# Monotonicity of relative entropy and strong subadditivity

**Premises.** All Hilbert spaces have finite dimension. A state is a positive semidefinite operator of unit trace and may have any rank. Its support is the span of its eigenvectors with nonzero eigenvalue. Composite systems are described by tensor products and their parts by partial traces, so that $\rho_{AB}=\mathrm{Tr}_C\,\rho_{ABC}$. Logarithms are natural, and the logarithm of a state is taken on its support and set to zero on its kernel. The entropy is $S(\rho)=-\mathrm{Tr}\,\rho\ln\rho$, and $S_{AB}$ stands for $S(\rho_{AB})$. The relative entropy is

$$D(\rho\Vert\sigma)=\mathrm{Tr}\,\rho\,(\ln\rho-\ln\sigma)$$

if the support of $\rho$ lies in that of $\sigma$, and $+\infty$ otherwise.

**The argument in brief.** Each of the comments below supplies the steps behind one italic phrase of this paragraph.

> The relative entropy is *a sum over two eigenbases*. The function $\mathrm{Tr}\,\rho^{1-s}\sigma^s$ is *an integral of minima* and therefore *jointly concave*. Its *slope at the endpoint* $s=0$ makes $D$ jointly convex. A partial trace amounts to *an average over unitaries*, so $D$ *cannot grow* under it, or under *any channel*. Taking *a product as the second argument* and *discarding one part* gives strong subadditivity, and *purification* gives an equivalent form.

## 1. At “a sum over two eigenbases”

The operators $\rho$ and $\sigma$ need not commute, so each gets its own complete orthonormal eigenbasis:

$$\rho=\sum_i p_i\,|a_i\rangle\langle a_i|,\qquad \sigma=\sum_j q_j\,|b_j\rangle\langle b_j|,\qquad c_{ij}=|\langle b_j|a_i\rangle|^2 .$$

Completeness gives $\sum_j c_{ij}=\sum_i c_{ij}=1$, and hence $\sum_{ij}c_{ij}p_i=1$. A prime on a sum will restrict it to the pairs with $p_i>0$ and $q_j>0$. Define

$$m={\sum_{ij}}'c_{ij}\,p_i=1-\sum_{j:\,q_j=0}\langle b_j|\rho|b_j\rangle . \tag{1}$$

Because $\langle b|\rho|b\rangle$ is the squared norm of $\rho^{1/2}|b\rangle$, it vanishes when $\rho|b\rangle=0$ and is positive otherwise. Thus $m=1$ says that the kernel of $\sigma$ lies in the kernel of $\rho$, which is the support condition in the definition of $D$. If that condition fails, $m<1$.

For $m=1$, evaluate both traces in the basis $|a_i\rangle$ and insert $\sum_j c_{ij}=1$ in the first. The pairs with $q_j=0$ have $c_{ij}p_i=0$ and drop out, which leaves

$$D(\rho\Vert\sigma)={\sum_{ij}}'c_{ij}\,p_i\ln\frac{p_i}{q_j}. \tag{2}$$

Two invariances follow from (1) and (2). First, let $V$ be an isometry, $V^\dagger V=1$; a unitary is a special case. The states $V\rho V^\dagger$ and $V\sigma V^\dagger$ have the same nonzero eigenvalues as before, with eigenvectors $V|a_i\rangle$ and $V|b_j\rangle$ whose overlaps are unchanged. The primed sums are therefore unchanged:

$$D(V\rho V^\dagger\Vert V\sigma V^\dagger)=D(\rho\Vert\sigma). \tag{3}$$

Second, attach the same state $\tau$, with eigenvalues $r_k$, to both arguments. The eigenvalues become $p_ir_k$ and $q_jr_l$, and the squared overlaps become $c_{ij}\delta_{kl}$. The factor $r_k$ cancels inside the logarithm and sums to 1 outside it, so

$$D(\rho\otimes\tau\Vert\sigma\otimes\tau)=D(\rho\Vert\sigma). \tag{4}$$

Both operations preserve $m$, so (3) and (4) cover infinite values too.

## 2. At “an integral of minima”

For $0<s<1$ define

$$F_s(\rho,\sigma)=\mathrm{Tr}\,\rho^{1-s}\sigma^s={\sum_{ij}}'c_{ij}\,p_i^{1-s}q_j^{s}. \tag{5}$$

In this range of $s$, Euler's integral is $\int_0^\infty u^{s-1}(1+u)^{-1}du=\pi/\sin\pi s$. For positive numbers $p$ and $q$, the substitution $u=tp/q$ turns it into

$$p^{1-s}q^s=\frac{\sin\pi s}{\pi}\int_0^\infty t^{s-1}\,\frac{pq}{q+tp}\,dt .$$

Applying this to each term of the finite sum (5) gives

$$F_s(\rho,\sigma)=\frac{\sin\pi s}{\pi}\int_0^\infty t^{s-1}M_t(\rho,\sigma)\,dt,\qquad M_t={\sum_{ij}}'c_{ij}\,\frac{p_iq_j}{q_j+tp_i}. \tag{6}$$

To compare $M_t$ for different pairs of states, we need an expression for it that contains no eigenbasis. For $t>0$ and an arbitrary operator $X$, not necessarily Hermitian, put

$$G_t(X;\rho,\sigma)=\mathrm{Tr}\big[(1-X)\,\rho\,(1-X)^\dagger\big]+\frac1t\,\mathrm{Tr}\big[X^\dagger\sigma X\big]. \tag{7}$$

Take matrix elements with an eigenvector of $\sigma$ on the left and one of $\rho$ on the right: $x_{ji}=\langle b_j|X|a_i\rangle$ and $k_{ji}=\langle b_j|a_i\rangle$. Then

$$G_t=\sum_{ij}\Big[p_i\,|k_{ji}-x_{ji}|^2+\frac{q_j}{t}\,|x_{ji}|^2\Big].$$

The $x_{ji}$ are independent complex numbers, so each term can be minimised separately. A term with $p_i=q_j=0$ vanishes whatever $x_{ji}$ is. In every other term, complete the square:

$$p\,|k-x|^2+\frac qt\,|x|^2=\frac{pq}{q+tp}\,|k|^2+\Big(p+\frac qt\Big)\Big|x-\frac{tp\,k}{q+tp}\Big|^2 .$$

The last square is nonnegative and can be made zero by the choice of $x$. The remainder vanishes if $p$ or $q$ is zero, and $|k_{ji}|^2=c_{ij}$, so the remainders add up to the primed sum in (6):

$$M_t(\rho,\sigma)=\min_X\,G_t(X;\rho,\sigma). \tag{8}$$

The minimum is attained for states of any rank.

## 3. At “jointly concave”

“Jointly” means that both arguments are mixed at once and with the same weights. Take finitely many pairs $(\rho_n,\sigma_n)$ and weights $w_n>0$ with $\sum_n w_n=1$, and write

$$\bar\rho=\sum_n w_n\rho_n,\qquad \bar\sigma=\sum_n w_n\sigma_n .$$

At fixed $X$, the expression (7) is linear in the pair $(\rho,\sigma)$. Let $\bar X$ be a minimiser for the mixed pair. For each separate pair, $\bar X$ is one of the operators over which the minimum (8) is taken, so it gives a value at or above that minimum. Hence

$$M_t(\bar\rho,\bar\sigma)=G_t(\bar X;\bar\rho,\bar\sigma)=\sum_n w_n\,G_t(\bar X;\rho_n,\sigma_n)\ \ge\ \sum_n w_n\,M_t(\rho_n,\sigma_n).$$

This holds for each $t>0$, with a minimiser that may depend on $t$. The weight $t^{s-1}\sin(\pi s)/\pi$ in (6) is positive, so integration preserves the inequality:

$$F_s(\bar\rho,\bar\sigma)\ \ge\ \sum_n w_n\,F_s(\rho_n,\sigma_n),\qquad 0<s<1 . \tag{9}$$

This is Lieb's concavity theorem in the form needed here.

## 4. At “slope at the endpoint”

To pass from an inequality between functions to one between their slopes, we subtract both sides from a common value and divide by $s$. Since the weights sum to 1 and $s>0$, (9) is equivalent to

$$\frac{1-F_s(\bar\rho,\bar\sigma)}{s}\ \le\ \sum_n w_n\,\frac{1-F_s(\rho_n,\sigma_n)}{s}. \tag{10}$$

The subtraction has reversed the direction. By (1) and (5), each quotient has the form

$$\frac{1-F_s}{s}=\frac{1-m}{s}+{\sum_{ij}}'c_{ij}\,p_i\,\frac{1-(q_j/p_i)^s}{s}.$$

As $s\to0^+$, the last fraction tends to $\ln(p_i/q_j)$. If $m=1$, the first term is absent and the limit is the sum (2). If $m<1$, the first term tends to $+\infty$ while the sum stays finite. In both cases

$$\lim_{s\to0^+}\frac{1-F_s(\rho,\sigma)}{s}=D(\rho\Vert\sigma),$$

so the limit reproduces the infinite value in the definition as well. No term tends to $-\infty$, and the limit can be taken term by term in (10). The result is the **joint convexity** of the relative entropy:

$$D(\bar\rho\Vert\bar\sigma)\ \le\ \sum_n w_n\,D(\rho_n\Vert\sigma_n). \tag{11}$$

## 5. At “an average over unitaries”

Inequality (11) concerns mixtures on a fixed space, whereas a partial trace changes the space. The link between them is a mixture that erases one subsystem and leaves it in place, called a twirl.

Consider two parts $P$ and $Q$, where $Q$ has dimension $d$ and an orthonormal basis $|k\rangle$, $k=0,\dots,d-1$. With $\omega=e^{2\pi i/d}$, define on $Q$ the unitary shift and phase operators

$$T|k\rangle=|k+1 \bmod d\rangle,\qquad Z|k\rangle=\omega^k|k\rangle .$$

Conjugation by $Z^\nu$ multiplies $|k\rangle\langle l|$ by $\omega^{\nu(k-l)}$. The geometric sum of this factor over $\nu=0,\dots,d-1$ is $d$ for $k=l$ and zero otherwise. The shifts then carry $|k\rangle\langle k|$ once through all the basis projectors. Thus

$$\frac1d\sum_{\nu=0}^{d-1}Z^\nu|k\rangle\langle l|Z^{-\nu}=\delta_{kl}\,|k\rangle\langle k|,\qquad \frac1d\sum_{\mu=0}^{d-1}T^\mu|k\rangle\langle k|T^{-\mu}=\frac{1_Q}{d}.$$

Any operator on $PQ$ can be written as $Y=\sum_{kl}Y_{kl}\otimes|k\rangle\langle l|$, where the blocks $Y_{kl}$ act on $P$ and $\mathrm{Tr}_Q\,Y=\sum_kY_{kk}$. With the $d^2$ unitaries $U_{\mu\nu}=1_P\otimes T^\mu Z^\nu$, the two averages in succession give

$$\frac1{d^2}\sum_{\mu,\nu}U_{\mu\nu}\,Y\,U_{\mu\nu}^\dagger=\mathrm{Tr}_Q\,Y\otimes\frac{1_Q}{d}. \tag{12}$$

The unitaries and their weights do not depend on $Y$. One and the same mixture therefore erases $Q$ in both arguments of $D$, as (11) requires.

## 6. At “cannot grow”

For any two states $\rho_{PQ}$ and $\sigma_{PQ}$,

$$\begin{aligned}
D(\rho_P\Vert\sigma_P)&=D\Big(\rho_P\otimes\frac{1_Q}{d}\,\Big\Vert\,\sigma_P\otimes\frac{1_Q}{d}\Big)\\
&\le\frac1{d^2}\sum_{\mu,\nu}D\big(U_{\mu\nu}\rho_{PQ}U_{\mu\nu}^\dagger\,\big\Vert\,U_{\mu\nu}\sigma_{PQ}U_{\mu\nu}^\dagger\big)\\
&=D(\rho_{PQ}\Vert\sigma_{PQ}).
\end{aligned}$$

The first line is (4) with $\tau=1_Q/d$. The second writes both arguments as the mixtures (12) and applies (11). The third uses (3), by which all $d^2$ terms are equal. This proves **monotonicity under the partial trace**:

$$\boxed{D(\rho_P\Vert\sigma_P)\le D(\rho_{PQ}\Vert\sigma_{PQ})} \tag{13}$$

The sign of $D$ has not been used, and it now follows. Let $P$ be one-dimensional, so that $Q$ is the whole system. Both reduced states are then the number 1, the left side of (13) is zero, and $D(\rho\Vert\sigma)\ge0$ for all states.

## 7. At “any channel”

A channel is a completely positive, trace-preserving linear map. By the Kraus representation theorem it can be written as

$$\Phi(\rho)=\sum_kK_k\rho K_k^\dagger,\qquad \sum_kK_k^\dagger K_k=1,$$

with finitely many terms. Introduce an auxiliary system $E$ with one orthonormal vector $|k\rangle$ for each term, and set $V|\psi\rangle=\sum_kK_k|\psi\rangle\otimes|k\rangle$. Then $V^\dagger V=\sum_kK_k^\dagger K_k=1$, so $V$ is an isometry, and $\Phi(\rho)=\mathrm{Tr}_E\,V\rho V^\dagger$. The isometry preserves $D$ by (3), and the partial trace cannot increase it by (13):

$$D\big(\Phi(\rho)\Vert\Phi(\sigma)\big)\le D(\rho\Vert\sigma). \tag{14}$$

Suppose, for an open system with Hamiltonian $H$, that the channel leaves the Gibbs state $\sigma_\beta=e^{-\beta H}/\mathcal Z$ unchanged, where $\beta>0$ and $\mathcal Z=\mathrm{Tr}\,e^{-\beta H}$. Since $\ln\sigma_\beta=-\beta H-\ln\mathcal Z$,

$$D(\rho\Vert\sigma_\beta)=\beta\big[\mathrm{Tr}\,\rho H-S(\rho)/\beta\big]+\ln\mathcal Z .$$

By (14), such a channel cannot raise the free energy in the square brackets.

## 8. At “a product as the second argument”

We want to split $\ln(\rho_P\otimes\rho_Q)$ into two logarithms, where $\rho_P$ and $\rho_Q$ are the reduced states of $\rho_{PQ}$. Zero eigenvalues have to be dealt with first.

If $\rho_P|u\rangle=0$, then for any orthonormal basis $|l\rangle$ of $Q$,

$$0=\langle u|\rho_P|u\rangle=\sum_l\langle u,l|\rho_{PQ}|u,l\rangle .$$

Every term is nonnegative, so every term vanishes and $\rho_{PQ}|u,l\rangle=0$. The same holds with $P$ and $Q$ exchanged. The kernel of $\rho_P\otimes\rho_Q$ is spanned by products of eigenvectors in which at least one factor has eigenvalue zero, and we have just shown that $\rho_{PQ}$ annihilates these. The support condition is therefore met.

On the remaining product eigenvectors both eigenvalues are positive, and the logarithm of their product is the sum of their logarithms. Consequently

$$\mathrm{Tr}\,\rho_{PQ}\ln(\rho_P\otimes\rho_Q)=\mathrm{Tr}\,\rho_P\ln\rho_P+\mathrm{Tr}\,\rho_Q\ln\rho_Q=-S_P-S_Q,$$

and

$$D(\rho_{PQ}\Vert\rho_P\otimes\rho_Q)=S_P+S_Q-S_{PQ}\equiv I(P{:}Q). \tag{15}$$

This is the mutual information, and it is finite. From $D\ge0$ follows subadditivity, $S_{PQ}\le S_P+S_Q$. Equality holds for a product state, where the two arguments in (15) coincide.

## 9. At “discarding one part”

Take any state $\rho_{ABC}$ and compare it with $\rho_A\otimes\rho_{BC}$. The part $C$ lies within the second factor, so tracing it out leaves a product of the appropriate reduced states:

$$\mathrm{Tr}_C(\rho_A\otimes\rho_{BC})=\rho_A\otimes\rho_B .$$

Monotonicity (13), with $P=AB$ and $Q=C$, gives

$$D(\rho_{AB}\Vert\rho_A\otimes\rho_B)\le D(\rho_{ABC}\Vert\rho_A\otimes\rho_{BC}).$$

Evaluate the left side with (15) for the division into $A$ and $B$, and the right side for the division into $A$ and $BC$:

$$S_A+S_B-S_{AB}\le S_A+S_{BC}-S_{ABC}.$$

All the entropies are finite, so $S_A$ cancels. What remains is **strong subadditivity**:

$$\boxed{S_{ABC}+S_B\le S_{AB}+S_{BC}} \tag{16}$$

The difference of its two sides,

$$\Delta=S_{AB}+S_{BC}-S_{ABC}-S_B=I(A{:}BC)-I(A{:}B),$$

is the mutual information with $A$ that is lost when $C$ is discarded. The bound is attained: for $\rho_{ABC}=\rho_{AB}\otimes\rho_C$ we have $S_{ABC}=S_{AB}+S_C$ and $S_{BC}=S_B+S_C$, so that $\Delta=0$.

## 10. At “purification”

Write $\rho_{ABC}=\sum_ip_i|a_i\rangle\langle a_i|$ and add a reference system $R$ with orthonormal vectors $|i\rangle$. The pure state

$$|\Psi\rangle=\sum_i\sqrt{p_i}\;|a_i\rangle\otimes|i\rangle$$

of $ABCR$ has $\rho_{ABC}$ as its reduced state. By the Schmidt decomposition, complementary parts of a pure state have the same nonzero eigenvalues and hence the same entropy:

$$S_{ABR}=S_C,\qquad S_{AR}=S_{BC},\qquad S_R=S_{ABC}.$$

Apply (16) to the three systems $B,A,R$, with $A$ as the part shared by the two pairs. This gives $S_{ABR}+S_A\le S_{AB}+S_{AR}$. Substituting the first two equalities removes $R$ and yields **weak monotonicity**:

$$\boxed{S_A+S_C\le S_{AB}+S_{BC}} \tag{17}$$

Conversely, suppose that (17) holds for all states, and apply it to $B,A,R$, again with $A$ shared. It reads $S_B+S_R\le S_{AB}+S_{AR}$, and the last two equalities turn this into (16).

The equivalence thus relates two statements about all states: (17) for $ABC$ is (16) for a different triple. For a given state, the difference

$$\Gamma=S_{AB}+S_{BC}-S_A-S_C$$

need not equal $\Delta$. Grouping it as $(S_{AB}-S_A)+(S_{BC}-S_C)\ge0$ shows that the entropy of $B$ conditional on $A$ and its entropy conditional on $C$, which are these two brackets, cannot both be negative.

Results (13), (14), (16) and (17) hold for states of any rank on spaces of finite dimension.

## 11. Numerical illustration: three Ca⁺ ions

Model each of three Ca⁺ ions $A,B,C$ as a two-level system with internal states $|0\rangle$ and $|1\rangle$. The two orthogonal states to be compared are

$$|\mathrm{GHZ}\rangle=\frac{|000\rangle+|111\rangle}{\sqrt2},\qquad |\mathrm W\rangle=\frac{|001\rangle+|010\rangle+|100\rangle}{\sqrt3}.$$

For either state $|\psi\rangle$, let the preparation be described by

$$\rho_{ABC}=\eta\,|\psi\rangle\langle\psi|+\frac{\lambda}{8}\,1_{ABC},\qquad \eta=1-\lambda,$$

with an assumed noise fraction $\lambda$ = 0.2. The results that depend on $\lambda$ are those of this model.

The three-ion state has the eigenvalue $1-7\lambda/8$ once and $\lambda/8$ seven times. To find the reduced states, put $|\psi_\pm\rangle=(|01\rangle\pm|10\rangle)/\sqrt2$ and write

$$|\mathrm W\rangle=\sqrt{1/3}\;|00\rangle|1\rangle+\sqrt{2/3}\;|\psi_+\rangle|0\rangle .$$

Tracing out $C$ leaves a mixture of $|00\rangle$ and $|\psi_+\rangle$ with weights $1/3$ and $2/3$. For GHZ it leaves an equal mixture of $|00\rangle$ and $|11\rangle$. The noise adds $\lambda/4$ to each two-ion eigenvalue and $\lambda/2$ to each one-ion eigenvalue:

| Part | Eigenvector | Eigenvalue, GHZ | Eigenvalue, W |
|---|---|---|---|
| $AB$ | $\lvert00\rangle$ | $\eta/2+\lambda/4$ | $\eta/3+\lambda/4$ |
| $AB$ | $\lvert\psi_+\rangle$ | $\lambda/4$ | $2\eta/3+\lambda/4$ |
| $AB$ | $\lvert\psi_-\rangle$ | $\lambda/4$ | $\lambda/4$ |
| $AB$ | $\lvert11\rangle$ | $\eta/2+\lambda/4$ | $\lambda/4$ |
| $A$ | $\lvert0\rangle$ | $1/2$ | $2\eta/3+\lambda/2$ |
| $A$ | $\lvert1\rangle$ | $1/2$ | $\eta/3+\lambda/2$ |

Both states are symmetric under exchange of the ions, so $S_A=S_B=S_C$ and $S_{AB}=S_{BC}$. Hence $\Delta=2S_{AB}-S_{ABC}-S_A$ and $\Gamma=2(S_{AB}-S_A)$. In bits, that is, after division by $\ln2$, the values are:

| State | $\lambda$ | $S_A$ | $S_{AB}$ | $S_{ABC}$ | $\Delta$ | $\Gamma$ |
|---|---|---|---|---|---|---|
| GHZ | 0 | 1 | 1 | 0 | 1 | 0 |
| W | 0 | 0.918 | 0.918 | 0 | 0.918 | 0 |
| GHZ | 0.2 | 1 | 1.469 | 1.160 | 0.778 | 0.938 |
| W | 0.2 | 0.948 | 1.411 | 1.160 | 0.714 | 0.926 |

The pure states give equality in (17), because $S_{AB}=S_C$ and $S_{BC}=S_A$, while (16) is strict for them. At the assumed noise fraction both inequalities are strict, and $\Delta$ is smaller than for the corresponding pure state. In all four rows $S_{AB}>S_{ABC}$: discarding an ion raises the entropy.

The relative entropy, by (13), cannot rise. Let $D_n$ be its value on $n$ ions, with the noisy GHZ state as first argument and the noisy W state as second. The two states have a common eigenbasis for each $n$, so (2) becomes $\sum_ip_i\ln(p_i/q_i)$. For one and two ions, the $p_i$ and $q_i$ are the two columns of eigenvalues above. For three ions, the orthogonal vectors $|\mathrm{GHZ}\rangle$ and $|\mathrm W\rangle$ exchange the eigenvalues $1-7\lambda/8$ and $\lambda/8$, and the other six eigenvectors contribute zero, so

$$D_3=(1-\lambda)\ln\frac{8-7\lambda}{\lambda}.$$

As the ions are discarded one at a time, the relative entropy falls from $D_3$ = 4.04 bits to $D_2$ = 1.48 bits and then to $D_1$ = 0.0532 bits.

The three curves in the figure never cross: $D_3\ge D_2\ge D_1$ at every noise fraction, as (13) requires. They show, on a logarithmic scale, the relative entropy of the noisy GHZ state with respect to the noisy W state as a function of their common $\lambda$, with the assumed value 0.2 marked. All three fall as the noise grows and both states approach the maximally mixed state.

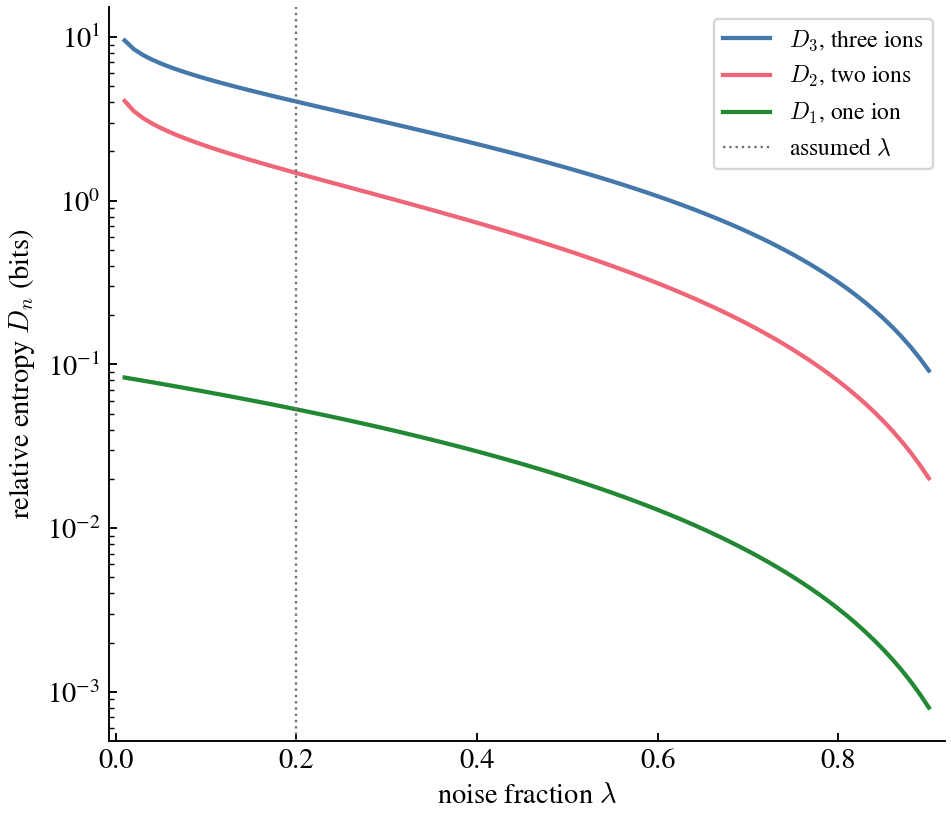

